Dividing the gap between two channel cracks

A brittle film of thickness h lies on a compliant layer of thickness d and shear modulus μ, which is bonded to a rigid substrate. The uncracked film carries a uniform tensile stress σ along x. Channel cracks run along z, cut the full thickness of the film and leave the layer intact. The following premises and conventions hold throughout.

• The displacement u(x) is measured from the uncracked state and is uniform through the film thickness. Film and layer are linear elastic, and the interface stays bonded.
• Far from a channel front the strain along z keeps its uncracked value. A change u′ of the strain along x then changes the film stress by E′u′, where E′ = E/(1 − ν²) is the plane-strain modulus of the film.
• The layer transmits shear alone. It pulls back on the film with the traction μu/d, set by the displacement at the same x.
• G is the energy released per unit area of new crack plane, the area being h times the advance along z. The resistance Γ refers to the same area. A channel advances if G ≥ Γ.

Primes on u denote derivatives with respect to x.

Problem 1. Stress in a strip between two cracks

Two parallel cracks bound a film strip of width w, with x = 0 at its centre. Find u(x) and the film stress s(x).

Solution. The film stress is s = σ + E′u′. Force balance on a film element of length dx gives

h s′ = μu/d.

Inserting s yields

u″ = u/L², with L = √(E′hd/μ).

L is the transfer length. The general solution is u = A sinh(x/L) + B cosh(x/L). Both crack faces are free of traction, so u′ = −σ/E′ at x = ±w/2. Equal slopes at the two ends require B = 0, and the value of the slope fixes A:

u(x) = −(σL/E′) sinh(x/L)/cosh(w/2L),

s(x) = σ[1 − cosh(x/L)/cosh(w/2L)].

The right edge moves by −(σL/E′) tanh(w/2L) and the left edge by the opposite amount. Both edges retract towards the centre, so the cracks open. The stress is largest at the centre, where it equals σ[1 − 1/cosh(w/2L)].

Problem 2. Energy released by one strip

Find the elastic energy, per unit length along z, that the strip and the layer beneath it release when the two bounding cracks are formed in the uncracked film.

Solution. The strain along z does not change, so the initial stress along z does no work. The energy change is

ΔU = ∫ { h[σu′ + ½E′(u′)²] + μu²/(2d) } dx,

with the integral taken from −w/2 to w/2. The first bracket belongs to the film and the last term to the sheared layer.

Multiply the force balance h s′ = μu/d by u and integrate by parts. The boundary term h s u vanishes because s = 0 at both edges, which leaves

∫ { h[σu′ + E′(u′)²] + μu²/d } dx = 0.

The quadratic terms in ΔU are half of those in this identity, so together they equal −½hσ∫u′dx. Hence

ΔU = ½hσ ∫u′dx = ½hσ[u(w/2) − u(−w/2)].

With the edge displacements of Problem 1, the released energy R = −ΔU is

R(w) = (hσ²L/E′) tanh(w/2L).

For w/L → ∞ it tends to hσ²L/E′. Each strip has two edges, so each edge of a wide strip contributes half of this amount.

Problem 3. Where a new crack is driven hardest

A gap of width S lies between two existing cracks. A new channel runs parallel to them at a distance a from one crack, with 0 < a < S. Find G and the position at which it is largest.

Solution. Let the channel advance steadily, with an unchanging shape of its front. An advance by dz then converts a length dz of the cross-section far ahead of the front into the cross-section far behind it. Ahead there is one strip of width S. Behind there are two strips, of widths a and S − a. The layer responds locally and the crack severs the film, so the strips do not interact and their energies add:

hG = R(a) + R(S − a) − R(S).

Therefore

G(a) = (σ²L/E′)[tanh(a/2L) + tanh((S − a)/2L) − tanh(S/2L)].

Its derivative is

dG/da = (σ²/2E′)[1/cosh²(a/2L) − 1/cosh²((S − a)/2L)].

The function 1/cosh² falls as its positive argument grows. The derivative is thus positive for a < S/2 and negative for a > S/2, and G is largest midway. There

G = (σ²L/E′)[2 tanh(S/4L) − tanh(S/2L)].

This is the driving force for a new crack midway between existing ones. For S/L → ∞ the bracket tends to 2 − 1 = 1, which gives the driving force of an isolated channel,

G∞ = σ²L/E′.

Problem 4. The same result from the work of opening

Derive the midway driving force again, from the stress that the new crack removes and the opening that it produces. Then find its form for narrow gaps.

Solution. Before the cut, the stress at the middle of the gap follows from Problem 1 with w = S:

s(0) = σ[1 − 1/cosh(S/2L)].

After the cut, two strips of width S/2 face each other. Each new edge has retracted by (σL/E′) tanh(S/4L), so the crack opening is

δ = 2(σL/E′) tanh(S/4L).

Let the traction on the new faces be reduced from s(0) to zero. The response is linear, so the energy released per unit crack area is ½s(0)δ:

G = G∞ tanh(S/4L)[1 − 1/cosh(S/2L)].

Set t = tanh(S/4L). The double-argument formulas are

1/cosh(S/2L) = (1 − t²)/(1 + t²) and tanh(S/2L) = 2t/(1 + t²).

The work of opening becomes

G = G∞ · 2t³/(1 + t²).

The energy difference of Problem 3 gives 2t − 2t/(1 + t²) = 2t³/(1 + t²) for its bracket, so the two routes agree.

For S/L → 0, t approaches S/4L and

G → 2G∞(S/4L)³.

In this limit, halving the gap divides the driving force by eight. One factor of two comes from the smaller opening, and a factor of four comes from the lower stress at the middle of the gap.

Problem 5. The smallest gap that can be divided

Find the smallest gap Sₘ in which a new channel can advance, in terms of L and the ratio g = Γ/G∞ = ΓE′/(σ²L).

Solution. The reduced driving force f(t) = 2t³/(1 + t²) has the derivative

df/dt = 2t²(3 + t²)/(1 + t²)²,

which is positive for t > 0. As S runs from 0 to ∞, t rises from 0 to 1 and f rises from 0 to 1. The condition G = Γ therefore has one solution if g < 1, and no finite gap can be divided if g ≥ 1.

With q = 1/t, the condition f = g becomes

q³ + q = 2/g.

Put q = (2/√3) sinh θ. The identity sinh 3θ = 4 sinh³θ + 3 sinh θ turns the cubic into sinh 3θ = 3√3/g, so

q = (2/√3) sinh[⅓ arsinh(3√3/g)].

Since tanh(Sₘ/4L) = 1/q,

Sₘ = 2L ln[(q + 1)/(q − 1)].

A gap S < Sₘ has G < Γ at its middle. By Problem 3, G is smaller still at any other position, so such a gap cannot be divided anywhere.

Suppose that a starter flaw is available at the middle of each gap. Every gap with S ≥ Sₘ is then halved, and the halving stops when the gaps are smaller than Sₘ. The last gap to be halved was at least Sₘ wide, so the final width lies between Sₘ/2 and Sₘ, with the lower end included.

Problem 6. Why the energy of the whole array gives a different spacing

An energy balance compares the uncracked film with a finished periodic array of spacing w. Find the spacing wₐ at which the average energy released per crack equals the cost of that crack, and compare it with Sₘ/2.

Solution. Each period contains one crack and one strip of width w. The average release per unit crack area is

R(w)/h = G∞ tanh(w/2L).

Equating it to Γ gives, for g < 1,

wₐ = 2L artanh g.

At the division threshold, t = tanh(Sₘ/4L) and g = 2t³/(1 + t²). Because t < 1, we have 2t² < 1 + t² and thus g < t. It follows that

wₐ = 2L artanh g < 2L artanh t = Sₘ/2.

The average balance admits an array denser than any that successive halving can reach. The average counts the large release of the early cracks, whereas the last crack must advance on the energy still stored in its own gap.

Problem 7. A SiCN cap over a compliant organosilicate layer

Consider a model stack with the layout of a SiCN cap over a compliant organosilicate layer. The cap is 200 nm thick and the layer 400 nm thick. The assumed model parameters are E′ = 150 GPa for the cap, μ = 3 GPa for the layer, a tensile cap stress σ = 800 MPa and a cap resistance Γ = 4 J/m². Two parallel channels lie 40 µm apart, and a starter flaw is available at the middle of each gap.

(a) Find the transfer length and the driving force of an isolated channel.
(b) Find the smallest gap that can be divided.
(c) Follow the successive halving of the initial gap.
(d) Find the cap stress at which the final gaps would divide once more, with all other parameters unchanged.

Solution.

(a) The transfer length is

L = √(E′hd/μ) = 2 µm.

An isolated channel has

G∞ = σ²L/E′ = 8.53 J/m².

This exceeds Γ, and the ratio is g = 0.469. Wide gaps can therefore be divided.

(b) The formula of Problem 5 gives q = 1.42 and

Sₘ = 2L ln[(q + 1)/(q − 1)] = 7.02 µm.

(c) The midway driving force for each successive gap is

S = 40 µm: G = 8.53 J/m², the gap is divided.
S = 20 µm: G = 8.31 J/m², the gap is divided.
S = 10 µm: G = 6.06 J/m², the gap is divided.
S = 5 µm: G = 2.23 J/m², the gap stays whole.

Three generations of new cracks form, and the final spacing is 5 µm. It lies between Sₘ/2 = 3.51 µm and Sₘ, as Problem 5 requires. The average balance of Problem 6 would give wₐ = 2.03 µm, a spacing that the halving does not reach.

The midway driving force crosses the resistance Γ only once, at Sₘ, between the successive gaps of 10 µm and 5 µm. The curve shows G against the gap S for the model stack, with the stress σ = 800 MPa and the transfer length L = 2 µm held fixed, and the points mark the gaps listed above. The first halving hardly lowers G because the curve is nearly flat there, whereas the third takes it below Γ.

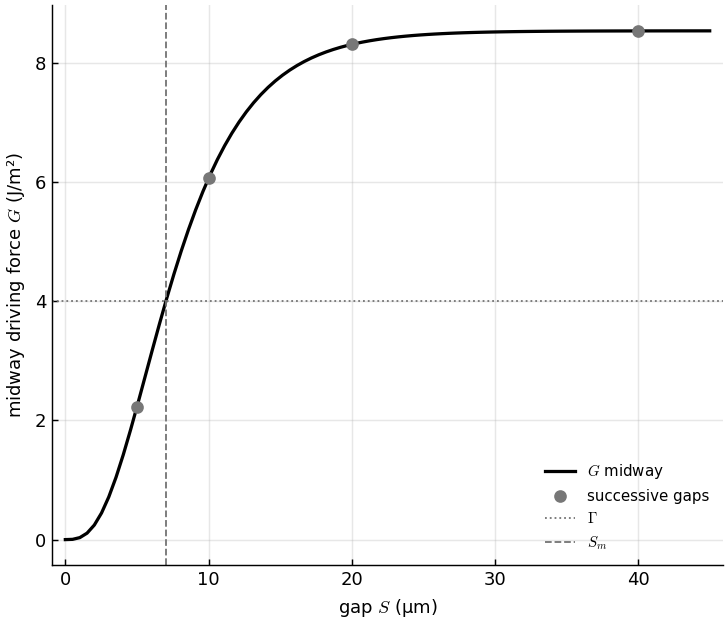

(d) At fixed S and L, the driving force is proportional to σ². The final gaps divide again when the stress reaches

σ₁ = σ√(Γ/G) = 1070 MPa,

where G is the last value in the list of part (c). The model cap thus keeps its crack spacing while its stress rises from 800 MPa to just below σ₁. At σ₁ a fourth generation of channels can run, and it halves the spacing to 2.50 µm.